\section*{How much nitrogen keeps silicon nitride from turning into carbide?}

I have a carbon-rich silicon carbonitride film from thermal CVD, a mixture of $\mathrm{Si_3N_4}$ and $\mathrm{SiC}$. After deposition the silicon source is shut off, and the film stays hot in a flow of hydrogen, methane and nitrogen. The hydrogen--methane mixture fixes the carbon activity at 0.1. What partial pressure of $\mathrm{N_2}$ do I need so that the nitride is not converted to carbide? I would also like to know where the exponents come from, and what happens if I change the temperature or the total pressure.

\section*{Answer}

The nitride is stable against conversion to carbide when
\begin{equation}
P_{\mathrm{N_2}}\ \ge\ P^*=P_0\,a_C^{3/2}\exp\left[-\frac{\Delta G^0(T)}{2RT}\right].
\label{main}
\end{equation}
The exponent $3/2$ comes from three carbon atoms consumed for every two nitrogen molecules released. The five problems below build this condition, connect it to your gas mixture, and put in numbers.

\textbf{Conventions.} The reaction is
\begin{equation}
\mathrm{Si_3N_4(s)+3\,C=3\,SiC(s)+2\,N_2(g)},
\label{reac}
\end{equation}
and $\Delta G^0$ belongs to one mole of it as written, that is, to one mole of $\mathrm{Si_3N_4}$ consumed. The standard pressure is $P_0=100000$ Pa. The carbon activity $a_C$ is measured against graphite, so graphite has $a_C=1$. Nitride and carbide are separate pure phases, the gases are ideal, and the Gibbs energies of the solids are taken as independent of pressure. All partial pressures are those at the film surface.

\subsection*{Problem 1: the driving force}

Reaction (\ref{reac}) advances by $d\xi$ moles at fixed temperature and total pressure. The gas is so plentiful that its partial pressures stay constant. Find the change of the total Gibbs energy $G$ in terms of $P_{\mathrm{N_2}}$ and $a_C$.

\textbf{Solution.} For an ideal gas at constant temperature, $d\mu=RT\,dP/P$. Integration from $P_0$ gives
\begin{equation}
\mu_{\mathrm{N_2}}=\mu^0_{\mathrm{N_2}}+RT\ln\frac{P_{\mathrm{N_2}}}{P_0}.
\end{equation}
The definition of activity gives $\mu_C=\mu^0_C+RT\ln a_C$. The two pure solids keep their standard values. An advance $d\xi$ removes one part of nitride and three of carbon, and adds three parts of carbide and two of nitrogen, so
\begin{equation}
\frac{dG}{d\xi}=3\mu^0_{\mathrm{SiC}}+2\mu_{\mathrm{N_2}}-\mu^0_{\mathrm{Si_3N_4}}-3\mu_C .
\end{equation}
The standard terms add up to $\Delta G^0$. The logarithms combine into
\begin{equation}
\Delta G\equiv\frac{dG}{d\xi}=\Delta G^0+RT\ln\frac{(P_{\mathrm{N_2}}/P_0)^2}{a_C^3}.
\label{drive}
\end{equation}
A spontaneous change at fixed temperature and total pressure lowers $G$. Conversion of nitride to carbide therefore has a driving force when $\Delta G<0$, and it has none when $\Delta G\ge 0$.

\subsection*{Problem 2: the threshold, found in two ways}

(a) Derive condition (\ref{main}) from the driving force. (b) Now seal the film in a vessel with free gas volume $V$ at temperature $T$, with both solids present and the carbon activity held at $a_C$. Show that the nitrogen pressure settles at the same $P^*$.

\textbf{Solution.} (a) The requirement $\Delta G\ge0$ in (\ref{drive}) reads
\begin{equation}
2\ln\frac{P_{\mathrm{N_2}}}{P_0}\ \ge\ 3\ln a_C-\frac{\Delta G^0}{RT}.
\end{equation}
Division by 2 and exponentiation give (\ref{main}). The factor 2 in the denominator of the exponential is thus the number of nitrogen molecules in (\ref{reac}).

(b) At fixed $T$, $V$ and carbon potential, equilibrium minimises $\Phi=F-\mu_C N_C$, where $F$ is the Helmholtz energy of the contents and $N_C$ their amount of carbon. Let the gas hold $n$ moles of nitrogen, and write $x=P_{\mathrm{N_2}}/P_0=nRT/(VP_0)$. The ideal gas contributes
\begin{equation}
F_{\mathrm{gas}}=n\left[\mu^0_{\mathrm{N_2}}+RT\ln x-RT\right].
\end{equation}
Each mole of released nitrogen belongs to half an advance of (\ref{reac}). The solids and the carbon supply therefore contribute $\frac{1}{2}(3\mu^0_{\mathrm{SiC}}-\mu^0_{\mathrm{Si_3N_4}}-3\mu_C)$ per mole. With $n=VP_0x/(RT)$ the sum is
\begin{equation}
\Phi=\mathrm{const}+VP_0\,x\left[\frac{\Delta G^0}{2RT}-\frac{3}{2}\ln a_C+\ln x-1\right].
\end{equation}
Its derivative is
\begin{equation}
\frac{d\Phi}{dx}=VP_0\ln\frac{x}{x^*},\qquad x^*=a_C^{3/2}\exp\left[-\frac{\Delta G^0}{2RT}\right].
\end{equation}
The second derivative $VP_0/x$ is positive, so $x^*$ is the minimum, and $P_0x^*=P^*$. Below $P^*$ the vessel lowers $\Phi$ by releasing nitrogen from the nitride. Above $P^*$ it lowers $\Phi$ by taking nitrogen up and turning carbide back into nitride.

\subsection*{Problem 3: temperature at fixed carbon activity}

Let $\Delta G^0=\Delta H^0-T\Delta S^0$ with constant $\Delta H^0>0$ and constant $\Delta S^0$. How does $P^*$ change with temperature at fixed $a_C$, and up to which temperature does a given $P_{\mathrm{N_2}}$ protect the nitride?

\textbf{Solution.} The logarithm of the threshold is
\begin{equation}
\ln\frac{P^*}{P_0}=\frac{3}{2}\ln a_C-\frac{\Delta H^0}{2RT}+\frac{\Delta S^0}{2R},
\label{lnp}
\end{equation}
and hence
\begin{equation}
\left(\frac{\partial\ln P^*}{\partial T}\right)_{a_C}=\frac{\Delta H^0}{2RT^2}>0 .
\label{slope}
\end{equation}
A hotter film needs more nitrogen. Setting $P^*=P_{\mathrm{N_2}}$ in (\ref{lnp}) and solving for $T$ gives the highest temperature at which the nitride is stable,
\begin{equation}
T_{\mathrm{max}}=\frac{\Delta H^0}{\Delta S^0+3R\ln a_C-2R\ln(P_{\mathrm{N_2}}/P_0)},
\label{tmax}
\end{equation}
provided that the denominator is positive.

\subsection*{Problem 4: the gas mixture behind the carbon activity}

The film exchanges carbon with the gas through $\mathrm{CH_4=C+2\,H_2}$, with standard Gibbs energy $\Delta G_m^0=\Delta H_m^0-T\Delta S_m^0$, where $\Delta H_m^0>0$ and $\Delta S_m^0$ are constant. This exchange is in equilibrium.

(a) Find $a_C$ and the methane pressure that sets it. (b) All partial pressures are multiplied by $s$ at fixed $T$. How does the safety ratio $M=P_{\mathrm{N_2}}/P^*$ change? (c) The temperature rises from $T_0$ while the partial pressures stay as they were. At which temperature $T_f$ does the protection end?

\textbf{Solution.} (a) Equilibrium means $\mu_{\mathrm{CH_4}}=\mu_C+2\mu_{\mathrm{H_2}}$. With $K_m=\exp[-\Delta G_m^0/(RT)]$ this becomes
\begin{equation}
a_C=K_m\frac{P_{\mathrm{CH_4}}P_0}{P_{\mathrm{H_2}}^2},\qquad
P_{\mathrm{CH_4}}=\frac{a_C P_{\mathrm{H_2}}^2}{K_mP_0}.
\label{methane}
\end{equation}
Inserting $a_C$ into (\ref{main}) shows that $P^*$ varies as $P_{\mathrm{CH_4}}^{3/2}P_{\mathrm{H_2}}^{-3}$ at fixed temperature. Doubling the hydrogen pressure at fixed methane pressure therefore lowers the nitrogen requirement by a factor of 8.

(b) By (\ref{methane}) the activity changes to $a_C/s$, because methane enters once and hydrogen squared. The threshold becomes $s^{-3/2}P^*$, while the nitrogen pressure becomes $sP_{\mathrm{N_2}}$. The safety ratio is then
\begin{equation}
M(s)=s^{5/2}M(1).
\label{scale}
\end{equation}
Pumping the chamber down at fixed composition hurts twice: it removes nitrogen and raises the carbon activity. Protection ends at $s_{\mathrm{min}}=M(1)^{-2/5}$.

(c) Now $a_C$ follows $K_m$, for which $d\ln K_m/dT=\Delta H_m^0/(RT^2)$. Three halves of this add to the slope (\ref{slope}):
\begin{equation}
\frac{d\ln P^*}{dT}=\frac{\Delta H^0+3\Delta H_m^0}{2RT^2}.
\end{equation}
Integration from $T_0$ to $T_f$, where $P^*$ has risen by the factor $M$ and equals $P_{\mathrm{N_2}}$, gives
\begin{equation}
\frac{1}{T_f}=\frac{1}{T_0}-\frac{2R\ln M}{\Delta H^0+3\Delta H_m^0},
\label{tfeed}
\end{equation}
with $M$ taken at $T_0$ and the right-hand side positive.

\subsection*{Problem 5: your film at carbon activity 0.1}

The film is held at $T_0=1400$ K in $P_{\mathrm{H_2}}=10000$ Pa of hydrogen, with methane adjusted to give $a_C=0.1$. The available nitrogen pressure is 200 Pa. For a model of the two reactions, take these assumed parameters:

\begin{center}
\begin{tabular}{lcc}
Reaction & enthalpy (kJ/mol) & entropy (J/(mol K))\\
\hline
nitride to carbide & 530 & 310\\
methane to carbon & 90 & 110
\end{tabular}
\end{center}

Find (a) the methane pressure, (b) the nitrogen pressure required, (c) the limits on carbon activity, temperature and total pressure, and (d) what happens where nitride touches a graphite inclusion in the film. All results are those of the model.

\textbf{Solution.} (a) The methane equilibrium constant is $K_m=244$. Equation (\ref{methane}) then gives $P_{\mathrm{CH_4}}=0.409$ Pa.

(b) The standard Gibbs energy of conversion is $\Delta G^0=\Delta H^0-T_0\Delta S^0=96$ kJ/mol. The two factors in (\ref{main}) are
\begin{equation}
a_C^{3/2}=0.0316,\qquad
\exp\left[-\frac{\Delta G^0}{2RT_0}\right]=0.0162,
\end{equation}
and the required pressure is
\begin{equation}
P_{\mathrm{N_2}}\ \ge\ P^*=51.2\ \mathrm{Pa}.
\end{equation}
The available 200 Pa exceeds this, with a safety ratio $M=3.91$. The driving force (\ref{drive}) confirms the sign: $\Delta G=31.7$ kJ/mol is positive, so the nitride does not convert.

(c) Solving (\ref{main}) for the activity gives the largest value that the available nitrogen tolerates at $T_0$:
\begin{equation}
a_{C,\mathrm{max}}=\left(\frac{P_{\mathrm{N_2}}}{P_0}\right)^{2/3}\exp\left[\frac{\Delta G^0}{3RT_0}\right]=0.248.
\end{equation}
If you readjust the methane so that $a_C$ stays at 0.1, equation (\ref{tmax}) allows heating up to $T_{\mathrm{max}}=1489$ K. If you leave the partial pressures alone, (\ref{tfeed}) gives the lower limit $T_f=1458$ K, because the carbon activity rises along with the temperature.

With the partial pressures left alone, the threshold $P^*$ climbs faster on heating than with $a_C$ held at 0.1, as the plot of both against temperature shows. The hydrogen pressure is 10000 Pa in both cases, and the methane pressure in the first stays at 0.409 Pa. Both curves start from the same threshold at 1400 K, and the nitride is protected until its curve crosses the line of the available 200 Pa of nitrogen.

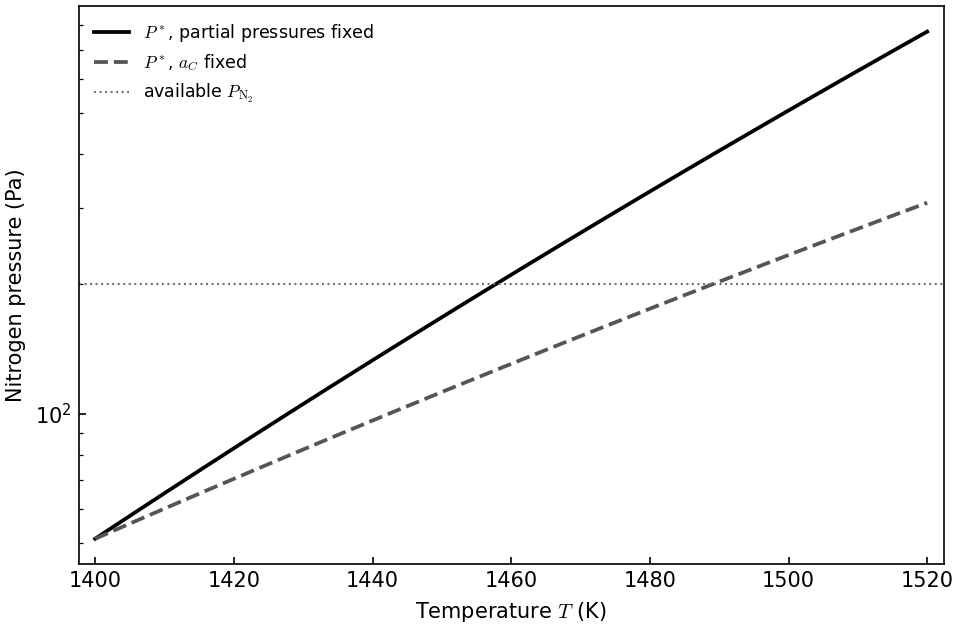

The total pressure of the three gases is 1.02 × 10⁴ Pa. At $T_0$ and fixed composition, (\ref{scale}) allows pumping down to the fraction $s_{\mathrm{min}}=0.580$ of it, which is 5910 Pa.

(d) Let the inclusion be graphite that has not yet equilibrated with the gas, and let the nitrogen pressure at its boundary equal that in the chamber. Then $a_C=1$ at the boundary, and the threshold there is
\begin{equation}
P^*(a_C=1)=\frac{P^*(a_C)}{a_C^{3/2}}=1620\ \mathrm{Pa}.
\end{equation}
The available 200 Pa lies below this value, so nitride in contact with the graphite has a driving force to become carbide, although nitride in equilibrium with the gas is stable. The graphite itself has a driving force to leave: moving its carbon to the activity of the gas changes the Gibbs energy by $RT_0\ln a_C=-26.8$ kJ per mole of carbon. To protect the nitride while such inclusions remain, use the threshold for $a_C=1$. Once the film has reached the carbon activity of the gas, 51.2 Pa of nitrogen is enough.